# Spin weights of a paired determinant and the energy gained by singlet projection

## Problem

A determinant $\Phi$ holds $N=2n$ electrons, $n$ with spin up and $n$ with spin down.

(a) Find the weight $w_S$ of each total spin $S$ in $\Phi$.
(b) Evaluate $w_0$ for equal orbital overlaps $T$, and find the large-$n$ form of $w_S$.
(c) Show when the energy change on singlet projection stays bounded as $n$ grows.
(d) Find this energy in closed form for a model of the two magnetic edges of a zigzag graphene ribbon.
(e) Evaluate the results for assumed model parameters.

## Premises and conventions

Spin operators are in units of $\hbar$. The spin-up orbitals of $\Phi$ are orthonormal among themselves, and so are the spin-down orbitals. The Hamiltonian $H$ is spin-free, so it commutes with all components of the total spin. Projection acts on a fixed determinant: the orbitals are not reoptimised afterwards.

**Corresponding orbitals.** Let $O$ be the $n\times n$ matrix of overlaps between spin-up and spin-down orbitals. Its singular value decomposition supplies one unitary transformation of the spin-up orbitals and one of the spin-down orbitals. These change $\Phi$ by a phase factor at most. The new orbitals $a_i$ (spin up) and $b_i$ (spin down) satisfy

$$\langle a_i|a_j\rangle=\langle b_i|b_j\rangle=\delta_{ij},\qquad \langle a_i|b_j\rangle=T_i\,\delta_{ij},\qquad 0\le T_i\le 1 .$$

The upper bound holds because $T_i$ is the overlap of two unit vectors.

## Solution to (a): the spin weights

**Step 1: expansion in spin components.** $\Phi$ has $M=0$, so

$$\Phi=\sum_{S=0}^{n}\sqrt{w_S}\,|S,0\rangle,\qquad \sum_S w_S=1,$$

where $|S,0\rangle$ is the normalised component of spin $S$, its phase absorbed. Let $R(\beta)=e^{-i\beta S_y}$. A rotation leaves $S$ unchanged, and $\langle S,0|R(\beta)|S,0\rangle=P_S(\cos\beta)$, with $P_S$ the Legendre polynomial. Hence

$$\langle\Phi|R(\beta)|\Phi\rangle=\sum_S w_S\,P_S(\cos\beta). \tag{1}$$

**Step 2: the same overlap from the orbitals.** With $c=\cos(\beta/2)$ and $s=\sin(\beta/2)$,

$$R\uparrow\;=c\uparrow+s\downarrow,\qquad R\downarrow\;=-s\uparrow+c\downarrow .$$

The overlap of two determinants is the determinant of the overlaps of their spin orbitals. If these are ordered as $a_1\!\uparrow,b_1\!\downarrow,a_2\!\uparrow,b_2\!\downarrow,\dots$, the matrix is block diagonal, because orbitals with different $i$ are orthogonal. Block $i$ is

$$\begin{pmatrix} c & -sT_i\\ sT_i & c\end{pmatrix},\qquad \det=c^2+s^2T_i^2 .$$

Put $z=\sin^2(\beta/2)$, so that $\cos\beta=1-2z$ and $c^2=1-z$. Then

$$\mathcal N(z)\equiv\langle\Phi|R|\Phi\rangle=\prod_{i=1}^{n}\left[1-z(1-T_i^2)\right]. \tag{2}$$

**Step 3: extraction of one weight.** The substitution $x=1-2z$ turns the orthogonality relation of the Legendre polynomials into

$$\int_0^1P_S(1-2z)\,P_{S'}(1-2z)\,dz=\frac{\delta_{SS'}}{2S+1}.$$

Multiplying (1) by $(2S+1)P_S(1-2z)$, integrating and inserting (2) gives

$$\boxed{\,w_S=(2S+1)\int_0^1P_S(1-2z)\prod_{i=1}^{n}\left[1-z(1-T_i^2)\right]dz\,} \tag{3}$$

A doubly occupied orbital has $T_i=1$ and contributes a factor 1, so it leaves the spin weights unchanged.

**Check through the mean squared spin.** Near $z=0$, $P_S(1-2z)=1-S(S+1)z+\dots$. Equating the terms linear in $z$ in (1) and (2) gives

$$\langle S^2\rangle=\sum_S S(S+1)\,w_S=\sum_i(1-T_i^2).$$

## Solution to (b): equal overlaps

Let all $T_i=T$ with $0<T<1$, and write $q=1-T^2$ and $D=1-qz$. Then $\mathcal N=D^n$. For $S=0$, (3) becomes

$$w_0=\int_0^1(1-qz)^n\,dz=\frac{1-T^{2n+2}}{(n+1)(1-T^2)} . \tag{4}$$

Let $n$ grow at fixed $T$. Then $T^{2n+2}\to0$, so

$$w_0\;\to\;\frac{1}{n(1-T^2)},$$

in the sense that the ratio of the two sides tends to 1.

For any fixed $S$, put $z=x/n$ in (3):

$$n\,w_S=(2S+1)\int_0^{n}P_S\!\left(1-\frac{2x}{n}\right)\left(1-\frac{qx}{n}\right)^{n}dx .$$

The integrand is bounded in magnitude by $e^{-qx}$ and tends to $e^{-qx}$. By dominated convergence, $n\,w_S\to(2S+1)/q$. Each fixed spin thus has a weight that falls as $1/n$.

## Solution to (c): a bound on the energy change

**Step 1: the projected energy.** Let $E_S=\langle S,0|H|S,0\rangle$ and $\mathcal H(z)=\langle\Phi|HR|\Phi\rangle$. $H$ conserves $S$ and $M$, so the argument that led to (1) gives $\mathcal H(z)=\sum_S w_SE_SP_S(1-2z)$. Integration over $z$ selects the singlet:

$$E_0=\frac{\int_0^1\mathcal H(z)\,dz}{\int_0^1\mathcal N(z)\,dz}. \tag{5}$$

The unprojected energy is $E_\Phi=\mathcal H(0)$.

**Step 2: the condition.** Suppose that $\mathcal H(z)/\mathcal N(z)=n\,e(z)$ and that $|e(z)-e(0)|\le Lz$ on $0\le z\le1$, with $L$ independent of $n$. Equation (5) then gives

$$|E_0-E_\Phi|\le nL\,\frac{\int_0^1zD^n\,dz}{\int_0^1D^n\,dz}.$$

The integrand of the numerator is nonnegative up to $z=1/q>1$, so

$$\int_0^1zD^n\,dz\le\int_0^{1/q}z(1-qz)^n\,dz=\frac{1}{q^2(n+1)(n+2)} .$$

The denominator is $w_0$. Since $1-T^{2n+2}\ge1-T^2=q$, (4) gives $w_0\ge1/(n+1)$. Therefore

$$|E_0-E_\Phi|\le\frac{nL}{(n+2)q^2}<\frac{L}{q^2}. \tag{6}$$

The change is bounded independently of $n$, and its share per electron vanishes as $n\to\infty$.

## Solution to (d): two magnetic ribbon edges

**Model.** Along the ribbon lie $n\ge3$ cells with periodic closure. Cell $j$ has one orbital $l_j$ on the left edge and one orbital $r_j$ on the right edge, all orthonormal. There are two electrons per cell. The Hamiltonian contains

- hopping across the ribbon, $-t\sum_{j\sigma}(l^\dagger_{j\sigma}r_{j\sigma}+r^\dagger_{j\sigma}l_{j\sigma})$;
- a repulsion $U$ for each doubly occupied edge orbital;
- ferromagnetic exchange along each edge, $-J\sum_j(\mathbf S_{l,j}\cdot\mathbf S_{l,j+1}+\mathbf S_{r,j}\cdot\mathbf S_{r,j+1})$.

Here $t,U,J>0$ and $2t<U+J$. The determinant places spin up mainly on the left edge and spin down mainly on the right:

$$a_j=\cos\theta\,l_j+\sin\theta\,r_j,\qquad b_j=\sin\theta\,l_j+\cos\theta\,r_j,\qquad 0<\theta<\pi/4 .$$

These are corresponding orbitals with equal overlaps $T=\sin2\theta$, and $\cos2\theta=\sqrt q$.

**Step 1: one cell.** Denote the states with both electrons in one orbital by $|ll\rangle=l_\uparrow^\dagger l_\downarrow^\dagger|{\rm vac}\rangle$ and $|rr\rangle=r_\uparrow^\dagger r_\downarrow^\dagger|{\rm vac}\rangle$. For one electron on each edge, write the left spin first, with operator order $l^\dagger r^\dagger$, and define

$$|s\rangle=\frac{\uparrow\downarrow-\downarrow\uparrow}{\sqrt2},\qquad |t_z\rangle=\frac{\uparrow\downarrow+\downarrow\uparrow}{\sqrt2},\qquad |t_x\rangle=\frac{\downarrow\downarrow-\uparrow\uparrow}{\sqrt2}.$$

Expanding $a^\dagger_\uparrow b^\dagger_\downarrow$ gives the cell state

$$|\phi\rangle=\frac T2\big(|ll\rangle+|rr\rangle\big)+\frac1{\sqrt2}|s\rangle+\sqrt{\frac q2}\,|t_z\rangle .$$

The rotation leaves the first three states unchanged and maps $|t_z\rangle$ to $\cos\beta\,|t_z\rangle+\sin\beta\,|t_x\rangle$.

**Step 2: hopping and repulsion.** Both terms give zero on the triplet states: the two hopping paths from $|t_z\rangle$ cancel, and the Pauli principle blocks those from $|t_x\rangle$. The singlet part is unaffected by $R$. With $\langle ll|H|s\rangle=\langle rr|H|s\rangle=-\sqrt2\,t$, their contribution to $\langle\phi|HR|\phi\rangle$ is

$$A=-2tT+\tfrac12UT^2 .$$

**Step 3: exchange.** Let $v_\mu=\langle\phi|S_{l,\mu}R|\phi\rangle$. The required actions of the left spin are

$$S_{l,z}|s\rangle=\tfrac12|t_z\rangle,\quad S_{l,z}|t_z\rangle=\tfrac12|s\rangle,\quad S_{l,x}|t_x\rangle=\tfrac12|s\rangle,\quad S_{l,y}|t_x\rangle=-\tfrac i2|t_z\rangle .$$

All other actions on the components of $R|\phi\rangle$ give states orthogonal to $|\phi\rangle$. Thus

$$v_z=\frac{\sqrt q}{4}(1+\cos\beta),\qquad v_x=\frac{\sqrt q}{4}\sin\beta,\qquad v_y=-\frac{iq}{4}\sin\beta .$$

Using $1+\cos\beta=2(1-z)$ and $\sin^2\beta=4z(1-z)$,

$$\sum_\mu v_\mu^2=\frac q4(1-z)-\frac{q^2}{4}z(1-z)=\frac q4(1-z)(1-qz). \tag{7}$$

On the right edge $v_x$ and $v_z$ change sign and $v_y$ does not, so (7) holds there too.

**Step 4: all cells.** Different cells occupy orthogonal orbital spaces, and each cell state contains an even number of electrons. Matrix elements therefore factorise over cells. Each cell on which no operator acts gives a factor $D$. There are $n$ cells and $n$ bonds on each edge, so

$$\mathcal H(z)=n\,D^{n-1}\left[A-\tfrac12Jq(1-z)\right]. \tag{8}$$

**Step 5: the best determinant of this family.** At $z=0$ the energy per cell is

$$e(0)=-2tT+\tfrac12UT^2-\tfrac12J(1-T^2).$$

This is a convex parabola in $T$, with its minimum at

$$T=\frac{2t}{U+J}. \tag{9}$$

This value lies between 0 and 1 and does not depend on $n$.

**Step 6: the energy gain.** The bracket in (8) can be rearranged as

$$A-\tfrac12Jq(1-z)=e(0)\,D+qz\left[-2tT+\tfrac12(U+J)T^2\right]=e(0)\,D-tTqz,$$

where (9) was used in the last equality. Hence $e(z)-e(0)=-tTqz/D$. Since $D\ge T^2$, the condition of part (c) is met with $L=tq/T$.

Insertion into (5), with $E_\Phi=n\,e(0)$, gives the gain

$$G\equiv E_\Phi-E_0=\frac{n\,tTq}{w_0}\int_0^1zD^{n-1}\,dz .$$

Integration by parts yields

$$\int_0^1zD^{n-1}\,dz=\frac{w_0-T^{2n}}{nq},$$

and therefore

$$\boxed{\,G=tT\left(1-\frac{T^{2n}}{w_0}\right)\,} \tag{10}$$

The integral is positive, so $G>0$: projection lowers the energy. Equation (10) also gives $G<tT$ for every $n$. By (4), $T^{2n}/w_0\to0$, so $G\to tT$, a constant. The gain per electron, $G/(2n)$, is less than $tT/(2n)$ and tends to zero. Singlet projection of this determinant is therefore not size-extensive: it leaves the energy per electron unchanged in the limit of a long ribbon.

## Solution to (e): numerical illustration

The model parameters are assumed: $t=$ 0.15 eV, $U=$ 0.4 eV and $J=$ 0.1 eV. Equation (9) gives $T=$ 0.600, so $1-T^2=$ 0.640. The weights follow from (3) and (4), and the gain from (10).

| Cells $n$ | $w_0$ | $1/[n(1-T^2)]$ | $w_1$ | Gain $G$ (meV) | Gain per electron (meV) |
|---|---|---|---|---|---|
| 4 | 0.311 | 0.391 | 0.456 | 85.1 | 10.6 |
| 12 | 0.120 | 0.130 | 0.280 | 90.0 | 3.75 |
| 60 | 0.0256 | 0.0260 | 0.0730 | 90 | 0.750 |

The limiting gain is $tT=$ 90 meV for the whole model ribbon. From the shortest to the longest ribbon in the table, the singlet weight and the gain per electron both fall, while the total gain rises towards this limit.

The energy gain on singlet projection, in total and per electron, is plotted against the number of cells on logarithmic axes, with $t=$ 0.15 eV, $U=$ 0.4 eV and $J=$ 0.1 eV held fixed. The total gain levels off at $tT$, while the gain per electron keeps falling, in long ribbons as $1/n$.

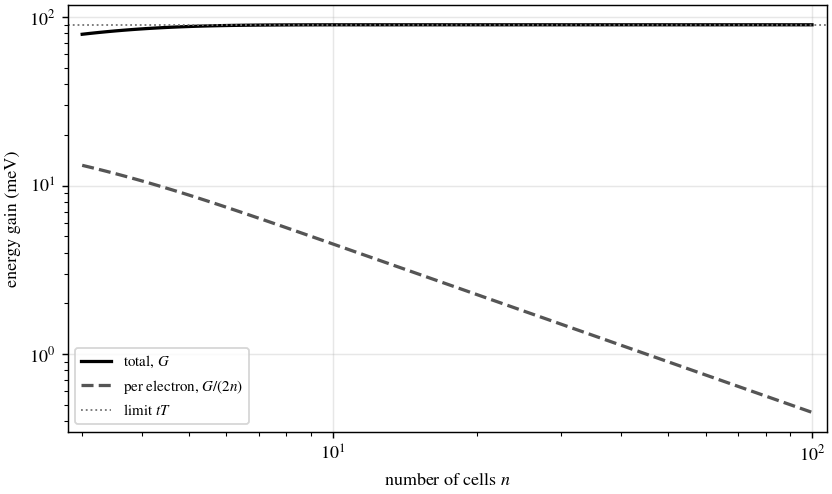

